# Load-pull contours of an ideal current- and voltage-limited transistor

## Statement

A transistor acts as a controlled current source. Its drain current is confined to $0\le i\le I_{\max}$ and its drain-source voltage to $V_k\le v\le V_{\max}$. It is biased at the centre of both intervals and driven sinusoidally, without clipping. Define

$$
I_m=\frac{I_{\max}}{2},\qquad V_m=\frac{V_{\max}-V_k}{2},\qquad R_{\rm opt}=\frac{V_m}{I_m},\qquad P_{\rm opt}=\frac{V_mI_m}{2}.
$$

Let the source see the load $Z=R+jX$ with $R>0$, and write $Y=1/Z=G+jB$. When the drive is set for the greatest unclipped output at each load, the delivered power is

$$
P(Z)=P_{\rm opt}\,F(Z),\qquad F(Z)=\min\!\left(\frac{R}{R_{\rm opt}},\;G R_{\rm opt}\right).
$$

The optimum is $F=1$, reached at $Z=R_{\rm opt}$ and at no other load. For $0<p<1$ the contour $F=p$ consists of two arcs:

- **Constant-resistance arc** (current-limited): $R=pR_{\rm opt}$ with $|X|\le R_{\rm opt}\sqrt{1-p^2}$.
- **Constant-conductance arc** (voltage-limited): $G=p/R_{\rm opt}$ with $|B|\le \sqrt{1-p^2}/R_{\rm opt}$.

The arcs meet at the two corners $Z=R_{\rm opt}\left(p\pm j\sqrt{1-p^2}\right)$, where $|Z|=R_{\rm opt}$.

## Premises and conventions

1. Phasors are peak amplitudes with time factor $e^{j\omega t}$. The mean power in a load therefore carries a factor $1/2$.
2. The current $i$ flows into the drain. Its amplitude is set by the input drive and does not depend on $v$ as long as both stay within their limits.
3. The limits on $i$ and $v$ are independent of each other, so the permitted region of the $(v,i)$ plane is a rectangle.
4. The bias point is $I_0=I_{\max}/2$ and $V_0=(V_{\max}+V_k)/2$. A lossless feed supplies it and holds it fixed.
5. The alternating part of $i$ is a single sinusoid. The load is linear and in steady state, so the alternating part of $v$ is a sinusoid of the same frequency.
6. $Z$ is the impedance seen by the current source itself. Any capacitance across the source counts as part of $Z$.

## Proof of the power formula

**Waveforms.** Let the alternating drain current have the phasor $I$. It flows into the drain, so the current into the load is $-I$ and the alternating drain voltage is $-ZI$:

$$
i(t)=I_0+\operatorname{Re}\left(Ie^{j\omega t}\right),\qquad v(t)=V_0-\operatorname{Re}\left(ZIe^{j\omega t}\right).
$$

In each period $i$ runs between $I_0-|I|$ and $I_0+|I|$, while $v$ runs between $V_0-|Z||I|$ and $V_0+|Z||I|$. The phase of $Z$ shifts the two waveforms relative to each other but does not change these extremes.

**Permitted amplitudes.** The bias point lies at distance $I_m$ from both current limits and at distance $V_m$ from both voltage limits. The waveforms are therefore unclipped if and only if

$$
|I|\le I_m\qquad\text{and}\qquad |Z||I|\le V_m .
$$

The greatest permitted current amplitude is

$$
|I|_{\rm max}=\min\!\left(I_m,\frac{V_m}{|Z|}\right).
$$

**Delivered power.** The mean power in the load is

$$
P=\tfrac12\operatorname{Re}\left(ZI\,I^*\right)=\tfrac12R|I|^2 .
$$

Since $R>0$, it increases with $|I|$, so the greatest amplitude gives the greatest power:

$$
P(Z)=\frac12\min\!\left(I_m^2R,\;V_m^2\frac{R}{|Z|^2}\right).
$$

From $Y=1/Z=(R-jX)/|Z|^2$ follows $G=R/|Z|^2$. Hence

$$
P(Z)=\frac12\min\!\left(I_m^2R,\;V_m^2G\right).
$$

Division by $P_{\rm opt}=V_mI_m/2$ turns the first entry into $RI_m/V_m=R/R_{\rm opt}$ and the second into $GV_m/I_m=GR_{\rm opt}$. This is the stated $F(Z)$.

**The optimum.** The product of the two entries of $F$ is

$$
\frac{R}{R_{\rm opt}}\,GR_{\rm opt}=RG=\frac{R^2}{R^2+X^2}\le1 .
$$

The smaller of two positive numbers whose product is at most 1 is itself at most 1, so $F\le1$. If $F=1$, both entries are at least 1 and their product is at most 1, so both equal 1. Then $R=R_{\rm opt}$ and $RG=1$, which requires $X=0$. Thus $Z=R_{\rm opt}$ is the one optimum.

## Proof of the contour formula

Use the normalised quantities

$$
z=\frac{Z}{R_{\rm opt}}=r+jx,\qquad y=YR_{\rm opt}=\frac1z=g+jb .
$$

Then $F=\min(r,g)$, with $g=r/|z|^2$ and, by the same algebra applied to $z=1/y$, $r=g/|y|^2$.

The smaller of $r$ and $g$ equals $p$ exactly when one of these two cases holds:

$$
\text{(a) } r=p,\ g\ge p\qquad\text{or}\qquad\text{(b) } g=p,\ r\ge p .
$$

**Case (a).** With $r=p$, the condition $g\ge p$ reads $p/|z|^2\ge p$, that is $|z|\le1$. Since $|z|^2=p^2+x^2$, this is equivalent to

$$
|x|\le\sqrt{1-p^2}.
$$

Here $|Z|\le R_{\rm opt}$, so $V_m/|Z|\ge I_m$ and the current limit sets the amplitude.

**Case (b).** With $g=p$, the condition $r\ge p$ reads $p/|y|^2\ge p$, that is $|y|\le1$. Since $|y|^2=p^2+b^2$, this is equivalent to

$$
|b|\le\sqrt{1-p^2}.
$$

Here $|Z|\ge R_{\rm opt}$, so the voltage limit sets the amplitude.

Restoring the units with $X=xR_{\rm opt}$ and $B=b/R_{\rm opt}$ gives the two stated arcs.

**Corners.** A point common to both arcs has $r=g=p$. Then $g=r/|z|^2$ gives $|z|=1$, so $z=p\pm j\sqrt{1-p^2}$. These are the ends of arc (a). Because $|z|=1$, the admittance is $y=z^*=p\mp j\sqrt{1-p^2}$, so they are also the ends of arc (b). The two arcs form one closed curve. $\blacksquare$

## Shape in the impedance plane

Arc (a) is a straight vertical segment. For arc (b), $g=p$ means $r=p(r^2+x^2)$. Dividing by $p$ and completing the square gives

$$
\left(r-\frac1{2p}\right)^2+x^2=\frac1{4p^2}.
$$

This is a circle through the origin with centre $1/(2p)$ on the real axis. The contour uses the part with $r\ge p$. It crosses the real axis at $r=1/p$, while the segment crosses it at $r=p$. On the real axis, the power fraction $p$ is therefore obtained with the two resistances $pR_{\rm opt}$ and $R_{\rm opt}/p$.

## Shape on the Smith chart

Define the reflection coefficient relative to $R_{\rm opt}$,

$$
\Gamma=\frac{z-1}{z+1},\qquad z=\frac{1+\Gamma}{1-\Gamma}.
$$

Taking real parts of $z$ and of $1/z$ gives

$$
r=\frac{1-|\Gamma|^2}{|1-\Gamma|^2},\qquad g=\frac{1-|\Gamma|^2}{|1+\Gamma|^2}.
$$

The denominators are $|1\mp\Gamma|^2=1+|\Gamma|^2\mp2\operatorname{Re}\Gamma$. The smaller fraction has the larger denominator, so

$$
F=\frac{1-|\Gamma|^2}{1+|\Gamma|^2+2|\operatorname{Re}\Gamma|}.
$$

**The contour is a lens.** The condition $F\ge p$ requires both $r\ge p$ and $g\ge p$. Write $\Gamma=u+jw$. The first condition becomes

$$
1-u^2-w^2\ge p\left(1-2u+u^2+w^2\right).
$$

Collecting terms and completing the square gives

$$
\left(u-\frac{p}{1+p}\right)^2+w^2\le\frac{1-p}{1+p}+\frac{p^2}{(1+p)^2}=\frac1{(1+p)^2}.
$$

The second condition follows by replacing $u$ with $-u$. The loads with $F\ge p$ thus fill the intersection of two equal discs of radius $1/(1+p)$, centred at $\pm p/(1+p)$. The contour is the boundary of this lens. It crosses the real axis at $\Gamma=\pm(1-p)/(1+p)$, and its corners lie at

$$
\Gamma=\pm j\sqrt{\frac{1-p}{1+p}},
$$

as setting $u=0$ in the circle equation shows.

**Power at a given mismatch.** Put $\Gamma=\rho e^{j\varphi}$ with $0\le\rho<1$, so that $|\operatorname{Re}\Gamma|=\rho|\cos\varphi|$. At fixed $\rho$ the denominator of $F$ is largest for $|\cos\varphi|=1$ and smallest for $\cos\varphi=0$. Therefore

$$
\frac{1-\rho}{1+\rho}\le F\le\frac{1-\rho^2}{1+\rho^2}.
$$

With the standing-wave ratio $s=(1+\rho)/(1-\rho)$, these bounds are $1/s$ and $2s/(s^2+1)$. The lower bound belongs to real loads, the upper one to loads with $|Z|=R_{\rm opt}$.

## Two consequences for use

**Efficiency.** The alternating parts average to zero, so the supply delivers $V_0I_0$ at every unclipped load. Since $I_0=I_m$, the drain efficiency is

$$
\eta=\frac{P}{V_0I_0}=\frac{V_m}{2V_0}\,F(Z).
$$

The power contours are therefore also contours of constant drain efficiency.

**Capacitance across the source.** Let a linear, lossless capacitance $C$ lie in parallel with the source, and let $Y_L=G_L+jB_L$ be the admittance connected outside it. Then $Y=Y_L+j\omega C$, which gives

$$
G_L=G,\qquad B_L=B-\omega C .
$$

In the admittance plane the whole contour shifts by $-\omega C$ along the susceptance axis. The capacitance absorbs no mean power, so the power labels stay unchanged. The optimum $Y=1/R_{\rm opt}$ moves to

$$
Z_L=\frac{1}{1/R_{\rm opt}-j\omega C}=R_{\rm opt}\,\frac{1+jq}{1+q^2},\qquad q=\omega CR_{\rm opt}.
$$

## Numerical illustration: a GaN HEMT cell with a 50 Ω optimum load

The cell is represented by the ideal model above, with $R_{\rm opt}$ = 50 Ω. The assumed voltage limits are $V_k$ = 3 V and $V_{\max}$ = 53 V. The results belong to this model cell.

**Limits and optimum.** The bias voltage is $V_0$ = 28 V and the voltage amplitude limit is $V_m$ = 25 V. The current amplitude limit follows as $I_m=V_m/R_{\rm opt}$ = 0.500 A, which corresponds to $I_{\max}$ = 1 A. The optimum power is $P_{\rm opt}$ = 6.25 W, at a drain efficiency of 44.6 %.

**Contours.** A contour lying $d$ decibels below the optimum has $p=10^{-d/10}$. The two arcs are then:

| $d$ (dB) | $p$ | Power (W) | $R$ (Ω) | Limit of $\lvert X\rvert$ (Ω) | $G$ (mS) | Limit of $\lvert B\rvert$ (mS) |
|---|---|---|---|---|---|---|
| 1 | 0.794 | 4.96 | 39.7 | 30.4 | 15.9 | 12.1 |
| 2 | 0.631 | 3.94 | 31.5 | 38.8 | 12.6 | 15.5 |
| 3 | 0.501 | 3.13 | 25.1 | 43.3 | 10.0 | 17.3 |

On the real axis the 1 dB contour passes through 39.7 Ω and 62.9 Ω. At the lower resistance the current amplitude is 0.500 A and the voltage amplitude 19.9 V. At the higher resistance they are 0.397 A and 25 V. Both pairs give the same power.

For a real load the power rises linearly to a sharp peak at $R=R_{\rm opt}$ and then falls, crossing the 1 dB level once on each side. With $X$ = 30 Ω the curve leaves the same current-limited line earlier, where $|Z|=R_{\rm opt}$, and barely exceeds that level; with $X$ = 60 Ω the voltage limit applies throughout and the power stays below it. The curves show $P(Z)$ against $R$ at these three fixed reactances, with $R_{\rm opt}$ = 50 Ω and $V_m$ = 25 V.

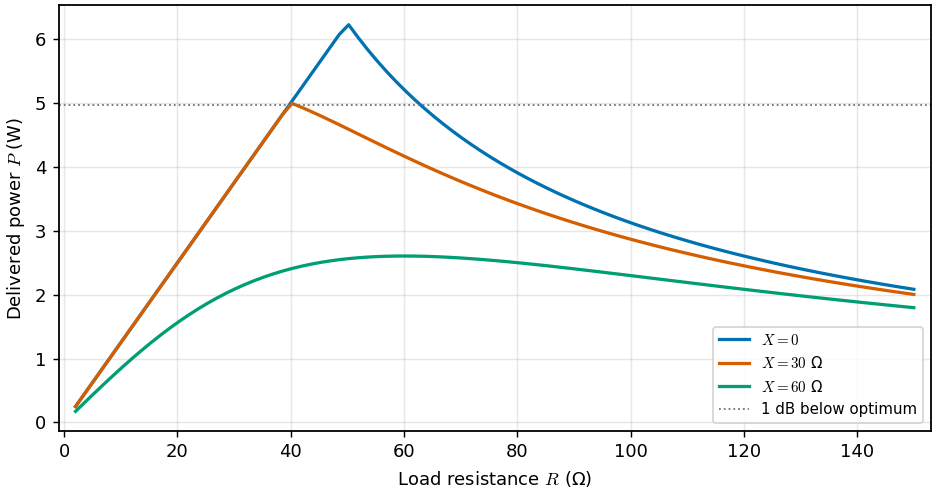

**One complex load.** Take $R$ = 60 Ω and $X$ = 30 Ω. Then $|Z|$ = 67.1 Ω exceeds $R_{\rm opt}$, so the voltage limit applies. The conductance is $G$ = 13.3 mS, which gives $F=GR_{\rm opt}$ = 0.667 and a power of 4.17 W. This load lies between the 1 dB and 2 dB contours.

**A bounded mismatch.** For a standing-wave ratio of 2, relative to $R_{\rm opt}$ at the current source, the power lies between 3.12 W and 5 W, depending on the phase of $\Gamma$.

**Outside the capacitance.** Let the assumed source capacitance be $C$ = 0.4 pF and the frequency 3.5 GHz. Then $\omega C$ = 8.80 mS, and the optimum external load is $Z_L=R_L+jX_L$ with $R_L$ = 41.9 Ω and $X_L$ = 18.4 Ω. On the 1 dB contour, the constant-conductance arc keeps $G_L$ = 15.9 mS, while $B_L$ now runs from −20.9 mS to 3.35 mS.